Phase time, dwell time and the Hartman effect: limits and scaling

Problem. A particle of mass m and energy 0 < E < V₀ meets the barrier V = V₀ on 0 < x < d, with V = 0 elsewhere. Find the phase and dwell times, their limits and their crossovers, and evaluate them for a hydrogen atom.

Conventions. Let k = √(2mE)/ħ and κ = √[2m(V₀ − E)]/ħ. The stationary state ψ, with factor exp(−iEs/ħ) at time s, is exp(ikx) + r exp(−ikx) for x < 0 and t exp[ik(x − d)] for x > d. Thus r is referred to the front face. Put T = |t|² and φ = arg t.

The phase time τ_φ = ħ dφ/dE is the interval between the passage of the incident packet's stationary-phase point through x = 0 and that of the transmitted packet through x = d. The dwell time τ_d = (m/ħk) ∫₀ᵈ |ψ|² dx is the stored probability divided by the incident flux.

(a) Dimensional analysis

The five quantities m, V₀, d, E and ħ involve three dimensions and leave two groups:

ε = E/V₀,  γ = d√(2mV₀)/ħ.

Each time is τ₀ = ħ/V₀ times a function of ε and γ. Mass and width enter through d√m, so a time independent of d is independent of m. The opacity is u = κd = γ√(1 − ε).

(b) Relation between the times

Let primes denote ∂/∂x, and let ψ_E = ∂ψ/∂E. By the Schrödinger equation, W = ψ*′ψ_E − ψ*ψ_E′ obeys W′ = (2m/ħ²)|ψ|², so τ_d = ħ[W(d) − W(0)]/(2k). Inserting the outer waves and T + |r|² = 1 gives

W(d) − W(0) = 2k[T dφ/dE + |r|² d(arg r)/dE] + (k/E) Im r.

For any real symmetric barrier confined to 0 < x < d, unitarity requires Re(rt*) = 0, so both phases have the same derivative. Hence

τ_φ = τ_d + τ_i,  τ_i = −(ħ/2E) Im r.  (1)

The self-interference delay τ_i comes from the cross term between the incident and reflected waves.

(c) Rectangular barrier

Inside, ψ = t[cosh κ(x − d) + (ik/κ) sinh κ(x − d)]. Matching at x = 0 gives

1/t = cosh u + i[(κ² − k²)/(2kκ)] sinh u,
r = −it[(κ² + k²)/(2kκ)] sinh u.

Define S = sinh(2u)/(2u) and D = 4ε(1 − ε) + sinh²u, so that T = 4ε(1 − ε)/D. Differentiating φ, integrating |ψ|² and taking Im r yield

τ_φ/τ₀ = γ[S + ε(1 − 2ε)]/(D√ε),
τ_d/τ₀ = γ(S + 1 − 2ε)√ε/D,  (2)
τ_i/τ₀ = γ(1 − ε)S/(D√ε).

These satisfy (1). The difference τ_d − τ_i is a positive multiple of (2ε − 1)(S − ε), and S > 1. At every width, therefore, self-interference dominates below ε = 1/2 and dwelling above it.

(d) Thick barrier or heavy particle: u ≫ 1

With q = exp(−2u) and b = 2 − 16ε(1 − ε), one has S = (1 − q²)/(4uq) and D = (1 − bq + q²)/(4q). Then

τ_φ = τ_φ∞ {1 + [4uε(1 − 2ε) + b]q + O(uq²)},
τ_d = τ_d∞ {1 + [4u(1 − 2ε) + b]q + O(uq²)},

with the plateaus

τ_φ∞ = 2m/(ħkκ) = ħ/√[E(V₀ − E)],
τ_d∞ = 2mk/[ħκ(k² + κ²)] = ετ_φ∞.

Neither depends on d or m: this is the Hartman effect. The stored probability saturates because |ψ|² decays within a depth 1/(2κ) of the front face. The plateau τ_φ∞ lies below the free-flight time τ_f = md/(ħk) when κd > 2.

(e) Thin barrier or light particle: γ² ≪ ε

Expanding (2) with S ≈ 1 + 2u²/3 and D ≈ (1 − ε)(4ε + γ²) gives

τ_d = τ_f {1 + γ²[1/3 − 1/(4ε)] + O(γ⁴)},
τ_φ = τ_f [1 + 1/(2ε)] {1 + γ²[2/(3 + 6ε) − 1/(4ε)] + O(γ⁴)}.

Both begin linearly in d. At ε = 1/2, (2) reduces to τ_φ = 2τ_d = 2τ₀ tanh u, whose linear and saturated asymptotes cross at u = 1.

(f) Low energy: ε → 0 at fixed γ

Put u ≈ γ(1 − ε/2) and S₀ = sinh(2γ)/(2γ). To first relative order in ε,

τ_φ ≈ (τ₀/√ε) coth γ · [1 + ε(1/2 + 3γ/sinh 2γ − 4/sinh²γ)],
τ_d ≈ τ₀√ε (coth γ + γ/sinh²γ)(1 + aε),

where a = γ coth γ − 4/sinh²γ − (cosh 2γ − S₀ + 4)/(2S₀ + 2). The dwell time vanishes, while the phase time diverges through τ_i.

When ε and γ are both small, (2) gives τ_φ ≈ τ₀γ/[(4ε + γ²)√ε], which joins regimes (e) and (f). As a function of width it peaks at the crossover γ = 2√ε, with height ħ/(4E). It then falls as coth γ and approaches the plateau once γ exceeds order one.

(g) Barrier top: ε → 1

At fixed γ the factor 1 − ε cancels in (2), leaving

τ_φ → τ₀γ(9 + 2γ²)/[3(4 + γ²)],
τ_d → 2τ₀γ(3 + γ²)/[3(4 + γ²)].

For γ ≫ 1 both grow as 2γτ₀/3, so there is no saturation at the top. Taking γ → ∞ at fixed u gives, for either time,

τ/(γτ₀) → (S − 1)/sinh²u = (2/3)[1 − 2u²/15 + O(u⁴)].

At large u this function tends to 1/u, the plateau. The asymptotes 2/3 and 1/u cross at u = 3/2, so the plateau ends at V₀ − E ≈ 9V₀/(4γ²).

How wide must the barrier be before the phase time stops depending on its width? The plot of τ_φ/τ₀ from (2) against γ shows that for ε = 0.01 and ε = 0.5 the plateau sets in once γ exceeds order one, in the first case after a peak near γ = 2√ε. For ε = 0.99 the time follows the barrier-top curve, which never saturates, and levels off only around u = 3/2, or γ ≈ 15.

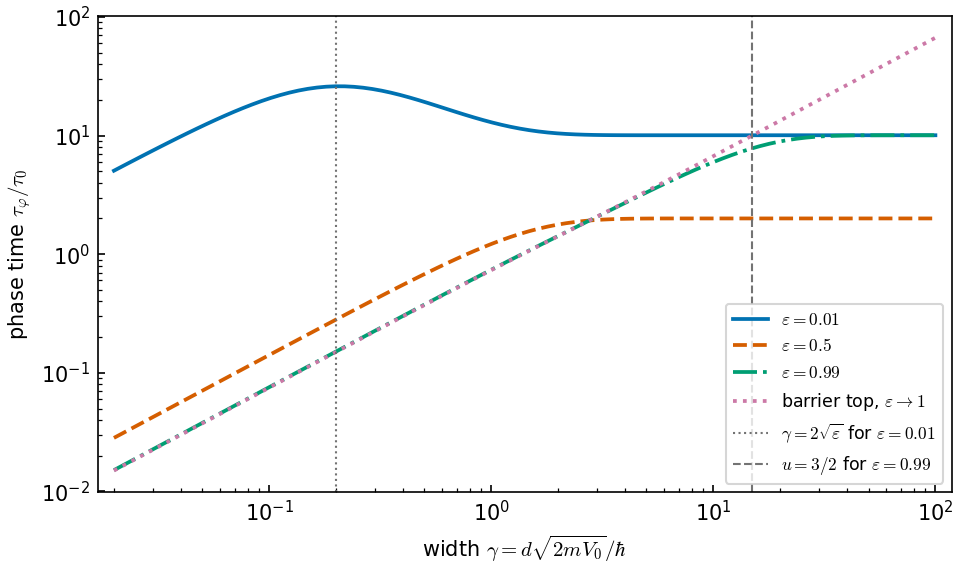

(h) Hydrogen atom

For the rectangular model with m = 1.008 amu, V₀ = 0.4 eV and d = 0.05 nm, γ = 6.94 and τ₀ = 1.65 fs. Equation (2) gives the following values, with times in fs.

ε | κd | T | τ_d | τ_φ | τ_φ∞
0.01 | 6.91 | 1.58 × 10⁻⁷ | 0.165 | 16.5 | 16.5
0.1 | 6.59 | 2.73 × 10⁻⁶ | 0.549 | 5.49 | 5.49
0.5 | 4.91 | 2.17 × 10⁻⁴ | 1.65 | 3.29 | 3.29
0.9 | 2.20 | 0.0179 | 4.54 | 5.09 | 5.49
0.99 | 0.694 | 0.0655 | 7.03 | 7.29 | 16.5

In the first three rows τ_φ is within one part in a thousand of its plateau. The plateau ends 18.7 meV below the top. The last row lies beyond that crossover, and there τ_φ∞ exceeds twice the phase time. At the top itself τ_φ = 7.69 fs and τ_d = 7.47 fs.

At E = V₀/2 the width crossover u = 1 lies at d = 0.0102 nm, and the given barrier has τ_f = 8.08 fs. Doubling d divides T by 1.84 × 10⁴, while τ_φ moves from 3.2907 fs to 3.2911 fs. Substituting deuterium (2.014 amu) at the original width divides T by 58.0 and gives τ_φ = 3.2911 fs.